# Ion–dipole MSA correction to the Born energy: two functions and one constant

## 1. Statement and conventions

Premises:

- One ion: hard sphere, radius $R$, charge $ze$ at its centre, infinite dilution.
- Solvent: hard spheres of radius $R_s$, diameter $\sigma=2R_s$, number density $\rho$, each with a rigid point dipole $\mu$ at its centre.
- Contact distance of ion and solvent centres: $s=R+R_s$.
- SI units, $\beta=1/k_BT$. The unit vector $\hat r$ points from the ion to the dipole.
- Ion–dipole energy outside contact: $u=-\dfrac{ze\mu}{4\pi\varepsilon_0r^2}\,\hat r\cdot\hat\mu$.
- Mean spherical approximation (MSA): no pair overlaps, and the direct correlation function equals $-\beta u$ outside contact. The same closure holds for solvent pairs.
- $\Delta G$ is the work of charging the ion from $0$ to $ze$ in the solvent minus the same work in vacuum, per ion. The work of making the uncharged cavity is not part of it.

**Result.**

$$\Delta G=-\frac{z^2e^2}{8\pi\varepsilon_0}\left(1-\frac1\varepsilon\right)\frac{1}{R+R_s/\lambda},\qquad \lambda^2(1+\lambda)^4=16\,\varepsilon,\quad \lambda>0 .$$

The Born energy has $R$ in place of $R+R_s/\lambda$. The model below produces the added length from a solvent described by two basis functions and an ion described by one constant.

## 2. Solvent: two basis functions

**Longitudinal and transverse factors.** Let $S_L(k)$ and $S_T(k)$ be the structure factors of the dipole components along and across $\mathbf k$, scaled to 1 for independent dipoles. The limit $k\to0$ is taken after the infinite-volume limit. With $3y=\beta\rho\mu^2/(3\varepsilon_0)$, linear response gives

$$1-\frac1\varepsilon=3y\,S_L(0),\qquad \varepsilon-1=3y\,S_T(0).$$

Division gives $\varepsilon=S_T(0)/S_L(0)$.

**Wertheim's theorem.** In the MSA for dipolar hard spheres,

$$S_L(k)=S(k;2\xi),\qquad S_T(k)=S(k;-\xi),\qquad 0\le\xi<\tfrac12 .$$

Here $S(k;w)$ is the Percus–Yevick structure factor of hard spheres of diameter $\sigma$ at packing parameter $w$, continued analytically to $w<0$. The parameter $\xi$ is fixed by $3y=1/S_L(0)-1/S_T(0)$, which follows from the two response relations.

**Baxter factor.** The Percus–Yevick direct correlation vanishes beyond $\sigma$. Baxter's factorisation then reads

$$\frac1{S(k;w)}=\hat Q(k)\hat Q(-k),\qquad \hat Q(k)=1-\int_0^\sigma q(t)e^{ikt}dt,$$

with $\hat Q$ free of zeros for $\mathrm{Im}\,k\ge0$. The core condition gives, for $0<t<\sigma$,

$$q'(t)=\frac{12w}{\sigma^3}(a\,t+b),\quad q(\sigma)=0,\quad a=1-\int_0^\sigma q\,dt,\quad b=\int_0^\sigma t\,q\,dt .$$

So $q$ lies in the span of two functions:

$$q(t)=\frac{12w}{\sigma^3}\left[\frac a2(t^2-\sigma^2)+b(t-\sigma)\right].$$

**Two linear equations.** Insert $q$ into the definitions of $a$ and $b$:

$$a=1+4wa+\frac{6wb}{\sigma},\qquad b=-\frac{3w\sigma a}{2}-2wb .$$

The second gives $b=-3w\sigma a/[2(1+2w)]$. The first then becomes $a(1-w)^2/(1+2w)=1$. Hence

$$a=\frac{1+2w}{(1-w)^2},\qquad b=-\frac{3w\sigma}{2(1-w)^2},\qquad S(0;w)=\frac1{a^2}.$$

**Permittivity.** Put $w=2\xi$ and $w=-\xi$:

$$\varepsilon=\frac{S_T(0)}{S_L(0)}=\frac{(1+4\xi)^2(1+\xi)^4}{(1-2\xi)^6}.$$

Define $\lambda=(1+4\xi)/(1-2\xi)$. Then $1+\lambda=2(1+\xi)/(1-2\xi)$, and therefore $\lambda^2(1+\lambda)^4=16\varepsilon$.

## 3. Ion: one constant

**Reduction to the line.** The orientation-dependent part of the ion–solvent correlation is $h_1(r)\,\hat r\cdot\hat\mu$, that of the direct correlation is $c_1(r)\,\hat r\cdot\hat\mu$. Write $h_1=-\psi'$ and $c_1=-\chi'$, with $\psi,\chi\to0$ at infinity. The fields $h_1\hat r$ and $c_1\hat r$ are gradients, so they are longitudinal. The Ornstein–Zernike equation at infinite dilution is then

$$\tilde\psi(k)=S_L(k)\,\tilde\chi(k).$$

The closure supplies

$$\psi(r)=\psi_0\ \ (r<s),\qquad \chi(r)=\frac Ar\ \ (r>s),\qquad A=\frac{\beta ze\mu}{4\pi\varepsilon_0}.$$

The unknown of the core is the single number $\psi_0$.

Let $g(r)=r\psi(|r|)$ and $f(r)=r\chi(|r|)$, both odd on the line. Their one-dimensional transforms carry the same factor $S_L$. With $w=2\xi$ the equation splits into two steps:

$$v(r)=g(r)-\int_0^\sigma q(t)\,g(r-t)\,dt,\qquad f(r)=v(r)-\int_0^\sigma q(t)\,v(r+t)\,dt .$$

**Outside contact.** For $r>s$ one has $f=A$, and the second step contains $v$ at points beyond $s$ alone. A constant solves it: $v=A/a$. A bounded addition would be built from $e^{ikr}$ with $\mathrm{Im}\,k\ge0$ and $\hat Q(k)=0$. There is no such $k$, so $v=A/a$ for all $r>s$.

**At contact.** $h_1$ is bounded, so $\psi$, $g$ and $v$ are continuous at $s$. In the first step at $r=s$ the arguments $s-t$ run from $R-R_s$ to $s$. They lie inside $(-s,s]$, where $g(r)=\psi_0r$. Hence

$$v(s)=\psi_0\left[s-\int_0^\sigma q(t)(s-t)\,dt\right]=\psi_0(as+b).$$

Equating the two values gives

$$\psi_0=\frac{A}{a(as+b)}=\frac{A\,S_L(0)}{s+b/a}.$$

**The length.** With $w=2\xi$ and $\sigma=2R_s$,

$$s+\frac ba=R+R_s-\frac{6\xi R_s}{1+4\xi}=R+R_s\,\frac{1-2\xi}{1+4\xi}=R+\frac{R_s}{\lambda}.$$

The contact distance enters with $R_s$. The first moment $b$ of the solvent factor takes part of it back.

## 4. From the constant to the Gibbs energy

The average of $(\hat r\cdot\hat\mu)^2$ over orientations is $1/3$. The isotropic part of the correlation averages to zero against $u$. The mean ion–solvent energy is therefore

$$U=-\frac{\rho ze\mu}{3\varepsilon_0}\int_s^\infty h_1\,dr=-\frac{\rho ze\mu}{3\varepsilon_0}\,\psi_0 .$$

Insert $\psi_0$ and $A$, and use $3y\,S_L(0)=1-1/\varepsilon$:

$$U=-\frac{z^2e^2}{4\pi\varepsilon_0}\left(1-\frac1\varepsilon\right)\frac1{R+R_s/\lambda}.$$

Charge the ion as $\zeta ze$ with $0\le\zeta\le1$. Since $A\propto\zeta$, the energy is $\zeta^2U$. The charging work is

$$\Delta G=\int_0^1\frac{\zeta^2U}{\zeta}\,d\zeta=\frac U2 ,$$

which is the stated result.

## 5. One instance with every number

Take $\xi=1/8$, so $w=1/4$ in the longitudinal channel, and $R=R_s$. Then

- $a=$ 2.67 and $b/\sigma=$ −0.667;
- $1/S_L(0)=$ 7.11, $1/S_T(0)=$ 0.351, and $3y=$ 6.76;
- $\psi_0\sigma/A=$ 0.1875.

The middle column below uses $a$, $b$, $\psi_0$ and $3y$. The last column starts from $\varepsilon$ and the general statement, with $\lambda$ found as a numerical root.

| Quantity | Two-function model | General statement |
|---|---|---|
| $\lambda$ | 2.000 | 2.000 |
| effective length / $R_s$ | 1.500 | 1.500 |
| $\Delta G\big/\dfrac{z^2e^2}{8\pi\varepsilon_0R_s}$ | −0.6337 | −0.6337 |

The permittivity of this instance is 20.25.

**Check without the factorisation.** The equation $\tilde\psi=S_L\tilde\chi$ is also an integral equation on the line,

$$g(r)-\int K(r-r')\,g(r')\,dr'=A\quad(r>s),\qquad K(x)=\frac{12w}{\sigma^3}\int_{|x|}^{\sigma}t\,c(t)\,dt ,$$

where $c$ is the Percus–Yevick direct correlation function,

$$c(t)=-\frac{(1+2w)^2}{(1-w)^4}\left(1+\frac{w t^3}{2\sigma^3}\right)+\frac{6w(1+w/2)^2}{(1-w)^4}\,\frac t\sigma .$$

Discretise with 16 steps per $\sigma$, up to a distance of 3 $\sigma$ beyond contact. Keep $g=\psi_0r$ in the core, and set $g$ to its limit $A\,S_L(0)$ beyond the grid. The linear system gives $\psi_0\sigma/A=$ 0.187, against 0.188 from the closed form. The relative difference is 6.4 × 10⁻⁴.

## 6. Two limits

**Weak coupling.** Let $y\to0$. Then $\xi\to0$, $\lambda\to1$ and $S_L(0)\to1$, so the length becomes $R+R_s=s$. Independent dipoles give the same. A dipole in the ion's field $E=ze/(4\pi\varepsilon_0r^2)$ has the free energy $-\beta\mu^2E^2/6$ to second order in $E$, and

$$\Delta G=-\int_s^\infty\rho\,\frac{\beta\mu^2E^2}{6}\,4\pi r^2dr=-\frac{z^2e^2}{8\pi\varepsilon_0}\,\frac{3y}{s}.$$

**Large permittivity.** The positive square root of the equation for $\lambda$ is a cubic:

$$\lambda(1+\lambda)^2=4\sqrt\varepsilon .$$

Its left side rises monotonically for $\lambda>0$, so there is one positive root, and $\lambda\ge1$ for $\varepsilon\ge1$. With $\lambda=\tfrac23(C-1)$ and $\varepsilon^{1/6}=\eta/3$ the cubic becomes $4C^3-3C=1+2\eta^3$. The identity $\cosh3x=4\cosh^3x-3\cosh x$ then gives

$$\lambda=\frac23\left[\cosh\left(\frac13\,\mathrm{arcosh}(1+2\eta^3)\right)-1\right].$$

For $\varepsilon\to\infty$, $\lambda/(4\sqrt\varepsilon)^{1/3}\to1$. The added length falls as $\varepsilon^{-1/6}$, and $\Delta G$ tends to the Born energy with radius $R$.

At finite $\varepsilon>1$ the ratio to the Born energy is

$$\frac{\Delta G}{\Delta G_{\rm Born}}=\frac1{1+R_s/(R\lambda)}<1 .$$

## 7. Transfer of K⁺ from water to dimethyl sulfoxide, as a model

The ion is a sphere with $z=1$ and an assumed radius of 0.14 nm. Two dipolar hard-sphere liquids, W and D, stand for the two solvents. Their assumed permittivities are 80 and 45. Their assumed radii are 0.14 nm and 0.25 nm. The energies below belong to this model.

The molar prefactor is $B=N_Ae^2/(8\pi\varepsilon_0)=$ 69.47 kJ nm/mol.

| | W | D |
|---|---|---|
| $\lambda$ | 2.66 | 2.37 |
| $R_s/\lambda$ in nm | 0.0525 | 0.106 |
| $\ell=R+R_s/\lambda$ in nm | 0.193 | 0.246 |
| $\Delta G$ in kJ/mol | −356.3 | −276.5 |
| Born energy in kJ/mol | −490.0 | −485.2 |

The transfer energy is $\Delta_{tr}G=\Delta G_D-\Delta G_W$. Adding and subtracting $B(1-1/\varepsilon_D)/\ell_W$ splits it:

$$\Delta_{tr}G=\frac{B}{\ell_W}\left(\frac1{\varepsilon_D}-\frac1{\varepsilon_W}\right)+B\left(1-\frac1{\varepsilon_D}\right)\left(\frac1{\ell_W}-\frac1{\ell_D}\right).$$

- Prefactor term: 3.51 kJ/mol.
- Length term: 76.2 kJ/mol.
- Sum: 79.7 kJ/mol.
- Born transfer energy at the same $R$: 4.82 kJ/mol.

The length term is the larger one. The Born expression has no such term, because its length is $R$ in both liquids.

The two Born curves nearly coincide, while the MSA curves for W and D lie well apart and draw closer as the ion grows. All four show $\Delta G$ against the ion radius $R$ for $z=1$, with the permittivities fixed at 80 for W and 45 for D and the solvent radii at 0.14 nm and 0.25 nm.

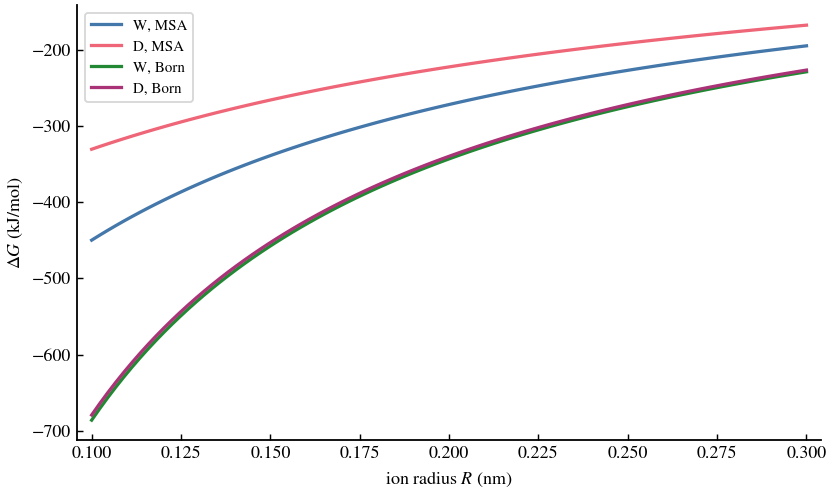

**Where the length term comes from.** Two things change $R_s/\lambda$: the solvent radius and $\lambda(\varepsilon)$. Give D the radius of W and keep its permittivity. The transfer energy becomes 15.2 kJ/mol. The increase of the solvent radius supplies the remaining 64.5 kJ/mol.

Changing $R_s$ at fixed $\varepsilon$ is consistent within the MSA. The permittivity fixes $\xi$ and hence $y$, and $\rho\mu^2$ can be held at the matching value while $\sigma$ changes at fixed $T$.

## 8. Exercises with solutions

**1. Vanishing transfer energy.** Keep $R$, liquid W and $\varepsilon_D$. Which radius of D gives $\Delta_{tr}G=0$?

Equal energies require $\ell_D=\ell_W(1-1/\varepsilon_D)/(1-1/\varepsilon_W)$. Therefore

$$R_{s,D}=\lambda_D\left[\ell_W\,\frac{1-1/\varepsilon_D}{1-1/\varepsilon_W}-R\right].$$

For the assumed parameters this is 0.120 nm. It is smaller than the radius of W: the lower permittivity weakens the prefactor and lowers $\lambda$, and a smaller solvent sphere compensates both.

**2. Solvent parameter from the permittivity.** Find $\xi$ for liquid W.

Solve $\lambda=(1+4\xi)/(1-2\xi)$ for $\xi$:

$$\xi=\frac{\lambda-1}{2(\lambda+2)}.$$

Liquid W has $\xi=$ 0.178. Back-substitution into $\varepsilon=(1+4\xi)^2(1+\xi)^4/(1-2\xi)^6$ returns 80.00.

**3. Sensitivity to the ion radius.** Differentiate at fixed solvent:

$$\frac{\partial\Delta G}{\partial R}=-\frac{\Delta G}{R+R_s/\lambda}.$$

For liquid W the slope is 1.85 kJ/mol per picometre. The Born slope at the same $R$ is 3.50 kJ/mol per picometre. Their ratio is $[R/(R+R_s/\lambda)]^2$, the square of the energy ratio.